Figure of merit of a high-permittivity blocking layer

Premises and conventions

I consider the erase condition of a planar charge-trap cell. The n+ polysilicon gate is negative with respect to the channel, and electrons can tunnel from the gate into the blocking layer. I compare an SiO₂ blocking layer with a replacement of higher permittivity under the same gate.

All formulas are in SI units, and q > 0 is the elementary charge. The x axis starts at the gate face and points into the stack. A blocking layer has absolute permittivity ε, thickness t, and effective mass m in its barrier. The barrier height φ is an energy, measured from the gate Fermi level to the insulator conduction-band edge at x = 0. Subscripts ox and b denote the SiO₂ reference and the replacement. I write E for the magnitude of the field in the blocking layer and D = εE for the magnitude of the displacement. Both vectors point towards the gate, so the force on an electron points along +x.

The derivation rests on these premises:

(a) The blocking layer is uniform and contains no charge. Image lowering of the barrier is left out of the model.

(b) The barrier has one parabolic band with constant m, and tunnelling is elastic. The transmission is the WKB exponential T = exp(−S), with its prefactor set to one.

(c) The gate is degenerate and at zero temperature. Each incident state sees a barrier height φ + w at the gate face, with 0 ≤ w ≤ W. The incident current density per unit energy w is g(w) ≥ 0. It has a finite integral and a positive integral over every interval 0 < w < η with 0 < η ≤ W. I take g and W as independent of D; g may differ between the two insulators.

(d) The layer is thick enough that every incident state has its classical turning point inside it. This means qEt ≥ φ + W.

Step 1. Why D is the quantity to hold fixed

Inside the blocking layer, Gauss's law with zero charge density gives dDₓ/dx = 0. Hence D is constant there, and so is E = D/ε.

I next check which replacement keeps D unchanged at a given bias. Let the stored charge be a sheet Q per unit area at the far face of the blocking layer, with Q < 0 for stored electrons. Let c = ε/t be the blocking capacitance per unit area, and c_r that of the remaining dielectric stack in series. Across the sheet, Gauss's law changes Dₓ from −D to −D + Q. The potential of the channel side minus that of the gate face is therefore

V = D/c + (D − Q)/c_r.

Solving for D gives

D = (V + Q/c_r)/(1/c + 1/c_r).

The blocking material enters through c alone. Two layers with equal ε/t thus have the same D at the same V, Q and c_r. Equal ε/t is the same as equal SiO₂-equivalent thickness t_eq = tε_ox/ε. The potential drop across the layer, Dt/ε = D/c, is then equal as well.

Step 2. The action of one incident state

For a state with barrier height φ + w, the conduction-band edge lies above its energy by φ + w − qEx. The decay constant follows from the parabolic band:

κ(x) = √[2m(φ + w − qEx)]/ħ.

The turning point is where κ vanishes:

x_t = (φ + w)/(qE).

By premise (d), x_t ≤ t. The WKB exponent is twice the integral of κ up to this point:

S(φ + w) = 2 ∫₀^{x_t} κ dx = (2√(2m)/ħ) ∫₀^{x_t} √(φ + w − qEx) dx.

I substitute u = φ + w − qEx, so that dx = −du/(qE). The limits become φ + w and 0, and reversing them absorbs the minus sign:

∫₀^{x_t} √(φ + w − qEx) dx = (1/(qE)) ∫₀^{φ+w} √u du = 2(φ + w)^{3/2}/(3qE).

Therefore

S(φ + w) = 4√(2m)(φ + w)^{3/2}/(3ħqE).

Step 3. From field to displacement

I insert E = D/ε and set w = 0, the state with the lowest barrier:

S(φ) = 4√2 M/(3ħqD), with M = ε√m φ^{3/2}.

This is the Fowler-Nordheim exponent at fixed displacement. The material enters it through the product M alone. The permittivity appears to the first power because the field at fixed D is inversely proportional to ε.

Step 4. Why the lowest barrier fixes the exponential dependence

The injected current density adds the contributions of all incident states:

J = ∫₀^W g(w) exp[−S(φ + w)] dw.

I now bound this integral from both sides. Define

G = ∫₀^W g dw and G_η = ∫₀^η g dw, with 0 < η ≤ W.

S increases with w. Replacing S(φ + w) by S(φ) can therefore not lower the integrand, and

J ≤ G exp[−S(φ)].

For the other side I keep the states with w < η and replace their action by its largest value on that interval:

J ≥ G_η exp[−S(φ + η)].

Let J₀ be any fixed current density that makes the argument of the logarithm a pure number. Taking −ln of both bounds and multiplying by D gives

D S(φ) − D ln(G/J₀) ≤ −D ln(J/J₀) ≤ D S(φ + η) − D ln(G_η/J₀).

By Step 3, D S(φ) does not depend on D, and neither does D S(φ + η). I let D tend to zero and increase t along with 1/D so that premise (d) stays satisfied. The logarithms of G and G_η are constants, so their products with D vanish. The lower bound tends to 4√2 M/(3ħq). The upper bound tends to the same expression with φ replaced by φ + η. Since η can be made arbitrarily small, the two limits meet:

−D ln(J/J₀) → 4√2 M/(3ħq).

This gives "exponential accuracy" its meaning here: I keep the term in ln J that is proportional to 1/D, and drop the terms that become zero when multiplied by D in this limit.

Step 5. Comparison with SiO₂

I apply the limit to both layers at the same D, with equal ε/t, and subtract:

D ln(J_b/J_ox) → −(4√2/(3ħq))(M_b − M_ox).

Three cases follow.

If M_b > M_ox, the right side is negative. The ratio J_b/J_ox then tends to zero exponentially in 1/D.

If M_b < M_ox, the right side is positive. The ratio then grows exponentially in 1/D, even if ε_b > ε_ox.

If M_b = M_ox, the right side is zero. Any remaining difference between J_b and J_ox is then not a suppression to exponential accuracy.

The replacement therefore suppresses gate injection to exponential accuracy if and only if

ε_b √m_b φ_b^{3/2} > ε_ox √m_ox φ_ox^{3/2}.

Solved for the permittivity, the condition reads

ε_b > ε* = ε_ox √(m_ox/m_b) (φ_ox/φ_b)^{3/2}.

The logarithmic differential of M shows how the three properties trade against each other:

dM/M = dε/ε + (1/2) dm/m + (3/2) dφ/φ.

At fixed m, a small fractional loss of barrier height must be offset by a fractional gain in permittivity 3/2 times as large.

Step 6. What changes when the layer is too thin

Premise (d) enters the result through the upper limit of the action integral. To see its role, I take the state w = 0 and let the drop in electron energy U = qEt = qD/c be smaller than φ. I assume that allowed states begin at the exit face. The integral now ends at x = t, where u = φ − U:

S_thin = 4√2 ε√m [φ^{3/2} − (φ − U)^{3/2}]/(3ħqD).

The subtracted term is positive, so S_thin is smaller than the Fowler-Nordheim expression at the same D. For U → 0 the bracket tends to (3/2)U√φ. With U = qD/c this gives

S_thin → 2√2 ε√(mφ)/(ħc).

At fixed c the product to compare is then ε√(mφ), with φ to the power 1/2. The power 3/2 in M thus belongs to the complete triangular barrier, and the drop across the layer has to be checked before M is used.

Numerical illustration: SiO₂ reference under n+ polysilicon

I use a model with assumed material parameters, so the results belong to the model. I write m_e for the free-electron mass and ε₀ for the vacuum permittivity. The assumed parameters are:

SiO₂ reference: ε/ε₀ = 3.9, m/m_e = 0.4, φ = 3.1 eV.
Model layer A: ε/ε₀ = 9, m/m_e = 0.3, φ = 2.6 eV.
Model layer B: ε/ε₀ = 20, m/m_e = 0.15, φ = 1.3 eV.

The occupied states are assumed to extend over W = 0.5 eV. The displacement is set by D = qN with N = 2 × 10¹³ cm⁻², and each layer has an SiO₂-equivalent thickness of 6 nm.

First I check premise (d). The drop in electron energy across each layer is

U = qDt_eq/ε_ox = 5.57 eV.

The largest barrier is that of the reference, for which φ_ox + W = 3.60 eV. U exceeds this value, so the triangular barrier is complete in all three layers. The smallest equivalent thickness that satisfies the premise for all three is ε_ox(φ_ox + W)/(qD) = 3.88 nm.

Next come the fields E = D/ε and the exponents S = 4√2 M/(3ħqD):

SiO₂ reference: E = 0.928 V/nm, S = 25.4.
Model layer A: E = 0.402 V/nm, M/M_ox = 1.54, S = 39.0.
Model layer B: E = 0.181 V/nm, M/M_ox = 0.853, S = 21.7.

The exponential factor exp(−S), divided by that of the reference, is exp[−(S_b − S_ox)]. It equals 1.2 × 10⁻⁶ for layer A and 42 for layer B.

Layer A passes the criterion. With its mass and barrier the threshold is ε*/ε₀ = 5.86, below its assumed permittivity of 9.

Layer B fails. Its lower mass and barrier raise the threshold to ε*/ε₀ = 23.5, above its assumed permittivity of 20. Layer B has the highest permittivity and the lowest field of the three, yet its exponent is smaller than that of the SiO₂ reference. In this model, replacing SiO₂ by A suppresses gate injection to exponential accuracy, and replacing it by B does not.

Relative permittivity is plotted against the barrier height φ_b, with the curves giving the threshold ε*/ε₀ at the masses of layers A and B, m_b/m_e = 0.3 and 0.15, and the points giving the two model layers. The SiO₂ reference is held at ε_ox/ε₀ = 3.9, m_ox/m_e = 0.4 and φ_ox = 3.1 eV. Both thresholds rise as the barrier is lowered; layer A lies above the curve for its mass, and layer B lies below the curve for its own.

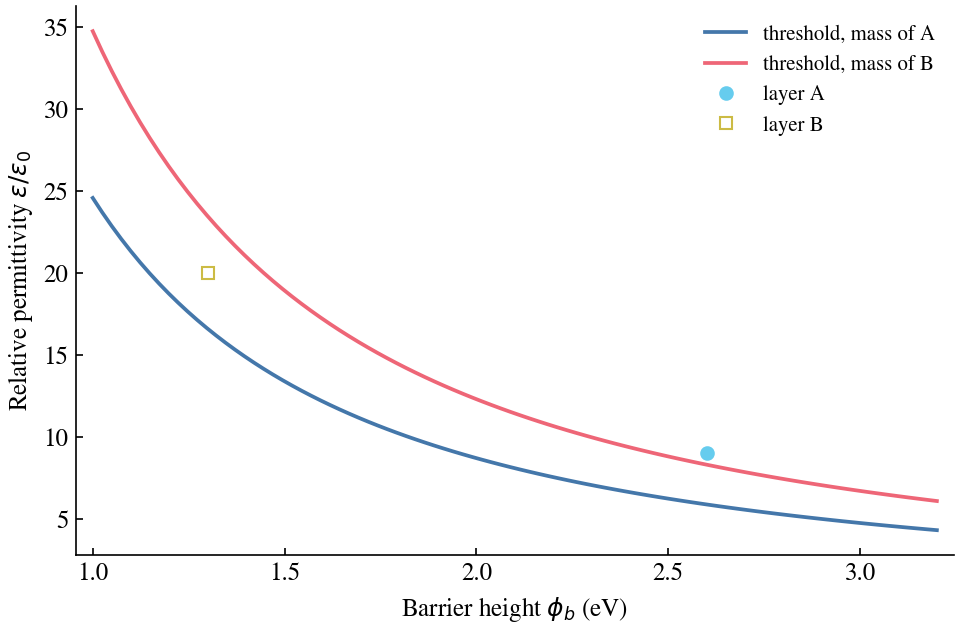

